Multiphonon limit of atom–surface scattering

1. Model and conventions

A projectile goes from momentum p_i and energy E_i to p_f and E_f. I write p_f − p_i = p n with n a unit vector, call P the part of p n parallel to the surface, and set ΔE = E_f − E_i, so that a loss is negative. The surface is a continuous harmonic sheet at temperature T, and k is Boltzmann's constant. The point labelled by the two-dimensional vector R is displaced by u(R), and s = n·u is its displacement along the transfer.

Each mode has a parallel wave vector Q, a frequency ω and a weight w ≥ 0, the squared amplitude with which it enters s. I normalise the sum over modes to Σw = 1. This fixes the mass M of a surface point and the recoil energy

E₀ = p²/2M = (p_f − p_i)²/2M.

I take the spectrum to be independent of n, symmetric under Q → −Q, spread over an area of Q, and bounded in Q and ω, with Σw/ω² finite. I also take it to be isotropic in the sense

Σ w Q_a Q_b/ω² = δ_ab/(2v_R²),  a, b = x, y.  (1)

This defines v_R: its inverse square is the weighted mean of Q²/ω².

I want the distribution I(P, ΔE), normalised to unit integral at fixed p. While calculating I treat P and ΔE as free variables, and I give them their kinematic values at the end. I take the scattered intensity to be I times a factor that depends on p_i and p_f but not on T.

2. First route: correlation function and steepest descent

The projectile drives the surface linearly, with a force −p n δ(t) at the point R. This multiplies the surface state by exp[−ip s(R)/ħ]. Adding the amplitudes of all points, each with the phase of its position, gives a transition operator proportional to

A = ∫d²R exp[−i(P·R + p s(R))/ħ].

The rate from surface state α to state β, with energies ε_α and ε_β, is proportional to |⟨β|A|α⟩|² δ(ΔE + ε_β − ε_α). I write the delta function as a time integral, sum over β and average thermally over α. Translation invariance removes one area integral and leaves

I = (2πħ)⁻³ ∫d²R ∫dt exp[i(P·R − ΔE t)/ħ] C(R,t),  (2)

C(R,t) = ⟨exp[ip s(R,t)/ħ] exp[−ip s(0,0)/ħ]⟩.

The normalisation follows from C(0,0) = 1. In terms of phonon operators b and b†,

s(R,t) = Σ (ħw/2Mω)^(1/2) [b exp(iφ) + b† exp(−iφ)],  φ = Q·R − ωt.

For operators X and Y linear in b and b†, Bloch's identity for a thermal harmonic system gives ⟨exp X exp Y⟩ = exp⟨X²/2 + Y²/2 + XY⟩. With 2⟨b†b⟩ + 1 = coth(ħω/2kT), I obtain

C = exp[−2W + 2W(R,t)],

2W(R,t) = p²⟨s(R,t)s(0,0)⟩/ħ² = Σ w (E₀/ħω)[coth(ħω/2kT) cos φ + i sin φ],  (3)

where 2W = 2W(0,0).

The real part of ln C is a sum of terms proportional to −E₀(1 − cos φ). It is zero at the origin and nowhere positive, so for 2W ≫ 1 I expand about R = 0, t = 0 to second order in φ. Terms odd in Q cancel, which removes the term linear in R and the mixed term in R and t. For kT ≫ ħω I replace the coth by 2kT/ħω, and (1) gives

ln C ≈ −iE₀t/ħ − (E₀kT/ħ²)[t² + R²/(2v_R²)].  (4)

This Gaussian extends over times ħ/(E₀kT)^(1/2) and distances

ℓ = ħv_R/(E₀kT)^(1/2).

On these scales φ is proportional to E₀^(−1/2). At fixed T and spectrum, 2W is proportional to E₀, so the dropped cubic and quartic terms vanish as (2W)^(−1/2) and (2W)⁻¹. Since C is the characteristic function of I, Lévy's continuity theorem makes the transform of (4) the limit of I, averaged over any fixed fraction of its width.

With (4) inserted, the exponent in (2) has its saddle at t = −iħ(ΔE + E₀)/(2E₀kT) and R = iħv_R²P/(E₀kT). I shift the contours through it. The time integral, with one factor 1/(2πħ), and the area integral, with the other two, give respectively

(4πE₀kT)^(−1/2) exp[−(ΔE + E₀)²/(4E₀kT)]  and  [v_R²/(2πE₀kT)] exp[−v_R²P²/(2E₀kT)].  (5)

Their product is the Brako–Newns form,

I = 2v_R² (4πkTE₀)^(−3/2) exp(−[(ΔE + E₀)² + 2v_R²P²]/(4kTE₀)).  (6)

For uncorrelated centres, A is a sum over sites. A term of C linking different sites equals the constant exp(−2W) and contributes at ΔE = 0. The inelastic spectrum per centre comes from the time transform of C(0,t), which is the first factor in (5):

I₁ = (4πkTE₀)^(−1/2) exp[−(ΔE + E₀)²/(4kTE₀)].  (7)

3. Second route: collision mechanics and equipartition

Now I treat the sheet classically and count the surface states that allow a given collision. Each pair ±Q supplies two real coordinates q_j, with velocities V_j and shape functions f_j equal to (2w)^(1/2) cos Q·R and (2w)^(1/2) sin Q·R. Then

s = Σ f_j q_j,  H = (M/2) Σ (V_j² + ω_j² q_j²),

and Σ f_j² = 1 at every R.

An instantaneous impulse −p n at R leaves the coordinates unchanged and changes each V_j by −p f_j/M. The sheet gains the energy

(M/2) Σ [(V_j − p f_j/M)² − V_j²] = E₀ − pV,

where V = Σ f_j V_j is the velocity of the struck point along n before the collision. Energy conservation requires

ΔE + E₀ = pV.  (8)

I take the sheet to be frictionless. The impulse is then perpendicular to both tangent vectors e_a + ∂_a u of the displaced sheet, where e_x and e_y are the unit vectors of the undisplaced plane. Taking their scalar products with p n gives

P_a = −p ∂_a s.  (9)

The energy transfer thus measures a local velocity, and the parallel transfer a local slope. I identify I with the probability density that a point chosen at random satisfies both conditions:

I = ⟨δ(ΔE + E₀ − pV) δ²(P + p∇s)⟩.

In the Gibbs distribution all V_j and q_j are independent Gaussian variables of zero mean, with variances kT/M and kT/(Mω_j²). The velocity V and the two slopes are linear in them and hence Gaussian. V is independent of the slopes, because it is built from the velocities and they from the coordinates. Its variance is

⟨V²⟩ = (kT/M) Σ f_j² = kT/M.

In the slope covariance the cosine and sine members of a pair add up to 2w Q_a Q_b kT/(Mω²). By (1),

⟨∂_a s ∂_b s⟩ = kT δ_ab/(2Mv_R²).

I multiply these variances by p² = 2ME₀, as (8) and (9) require. Then ΔE, P_x and P_y are independent Gaussian variables with

⟨ΔE⟩ = −E₀,  var ΔE = 2E₀kT,  ⟨P_a⟩ = 0,  var P_a = E₀kT/v_R².

Their normalised densities are the factors in (5), and the product is again (6). Each of the three variables contributes one power (kTE₀)^(−1/2).

An isolated centre has no tangent plane, so condition (9) is absent. Condition (8), with a Maxwell distribution of V, gives (7), with the power −1/2 and no P term.

4. What each route assumes

Both routes assume a single impulsive collision, a surface in thermal equilibrium before it, and a prefactor independent of T. For (6), both also need the continuous sheet and the isotropy (1).

The first route assumes that the amplitudes of all points add coherently with equal strength. It uses harmonic dynamics in (3) and then takes two separate limits. The limit 2W ≫ 1 produces the Gaussian, and kT ≫ ħω puts kT into its width. If I keep the coth, the coefficient of t² in (4) contains, in place of kT,

kT* = Σ w (ħω/2) coth(ħω/2kT).  (10)

If all modes have ω = v_R|Q| and are isotropic at each frequency, the same T* enters the coefficient of R². Equations (6) and (7) then hold with T replaced by T*.

The second route assumes classical statistics, the addition of probabilities, uniform sampling of the surface and a frictionless contact. It uses the harmonic potential for the distribution of slopes before the collision and makes no use of the motion afterwards. It contains no ħ, so the criterion 2W ≫ 1 and the replacement (10) come from the first route.

The continuity of the sheet is a premise separate from the correlation of its motion. For point centres on a lattice with the same correlated modes, the area integral in (2) becomes a sum over sites. Pairing ±Q in (3) and using 1 − cos x cos y ≥ (sin²x)/2, I find

|C(R,t)| ≤ exp[−G(R)],  G(R) = (1/2) Σ w (E₀/ħω) coth(ħω/2kT) sin²(Q·R).  (11)

For R ≠ 0, G is positive and proportional to E₀. As 2W grows at fixed lattice spacing, each such term vanishes, and the term R = 0 leaves (7).

5. Peak height for Na⁺ on Cu(001)

I take an ion of mass m = 22.99 amu and energy 50 eV, incident at θ_i = 45° from the normal. In my model of the surface, M is the mass of one Cu atom, 63.55 amu, and the weights have the Debye form 3ω²dω/ω_D³. I set ħω_D/k equal to the bulk Debye temperature, 343 K (compiled value, listed by Wikipedia). The modes are isotropic with ω = v_R|Q| and an assumed v_R = 2000 m/s. The numbers below belong to this model.

I place the detector in the plane of incidence so that P = 0 and ΔE = −E₀ hold together. The transfer is then normal to the surface. With μ = m/M, the energy condition makes the outgoing normal momentum (1 − μ)/(1 + μ) times the incoming one in magnitude, so

tan θ_f = [(1 + μ)/(1 − μ)] tan θ_i,  E₀ = 4μE_i cos²θ_i/(1 + μ)².

This gives θ_f = 64.9°, E₀ = 19.5 eV and E_f = 30.5 eV. At this point the exponentials in (6) and (7) equal one at every temperature. In a scan of E_f at fixed angles E₀ and P vary, but at 900 K the maximum of (6) exceeds its value at this point by a fraction of just 2.5 × 10⁻⁴. I therefore call that value the peak height.

The peak height goes as T^(−3/2) for the sheet and T^(−1/2) for separate centres. I list it relative to its value at 300 K, with the result for T* from (10) in brackets.

T (K);  T* (K);  2W;  sheet;  centres
300;  319;  3590;  1 (1);  1 (1)
500;  512;  5850;  0.465 (0.493);  0.775 (0.790)
700;  708;  8140;  0.281 (0.303);  0.655 (0.671)
900;  907;  1.04 × 10⁴;  0.192 (0.209);  0.577 (0.593)

The condition 2W ≫ 1 holds throughout. At 300 K, a numerical transform of the unexpanded C(0,t), with the high-temperature form of the coth, gives 1.00004 times the peak value of (7).

Does the peak height still tell a sheet from separate centres when T is replaced by T*? I plot it for both cases at P = 0 and ΔE = −E₀, relative to its value at 300 K, with and without the replacement (10) for the Debye spectrum with ħω_D/k = 343 K. The replacement flattens both curves somewhat but leaves them far apart: with T*, the peak at 900 K keeps a fraction 0.209 of its height for the sheet and 0.593 for the centres.

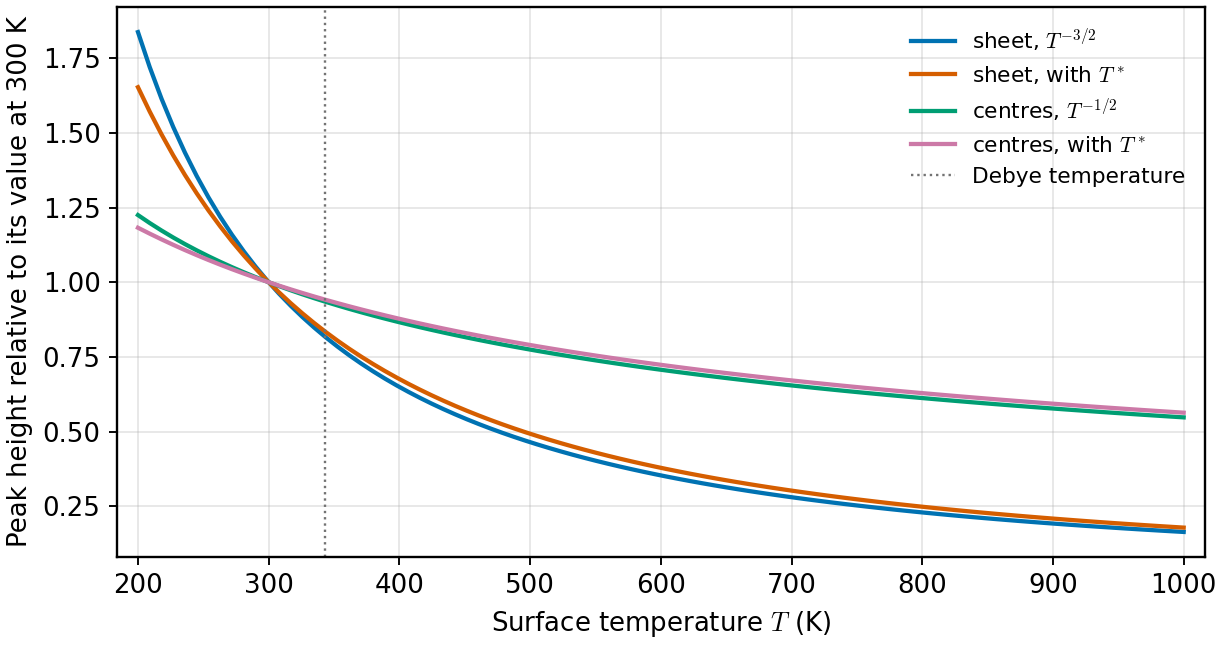

The choice P = 0 matters for the sheet. At ΔE = −E₀ and general P, (6) gives

d ln I/d ln T = −3/2 + v_R²P²/(2E₀kT),

while (7) gives −1/2 at any P.

Finally I put the centres on a lattice with an assumed spacing a = 0.25 nm. At 300 K the length ℓ is 0.00185 nm, less than a hundredth of a. The directional average of sin²(Q·R) at |R| = a is [1 − J₀(2ωa/v_R)]/2, with J₀ the Bessel function, and (11) gives G(a) = 837. Interference between neighbours is suppressed at least by the factor exp[−G(a)]. In this model, point centres therefore give the power −1/2 even when their vibrations are correlated, and the power −3/2 belongs to reflection from a continuous sheet.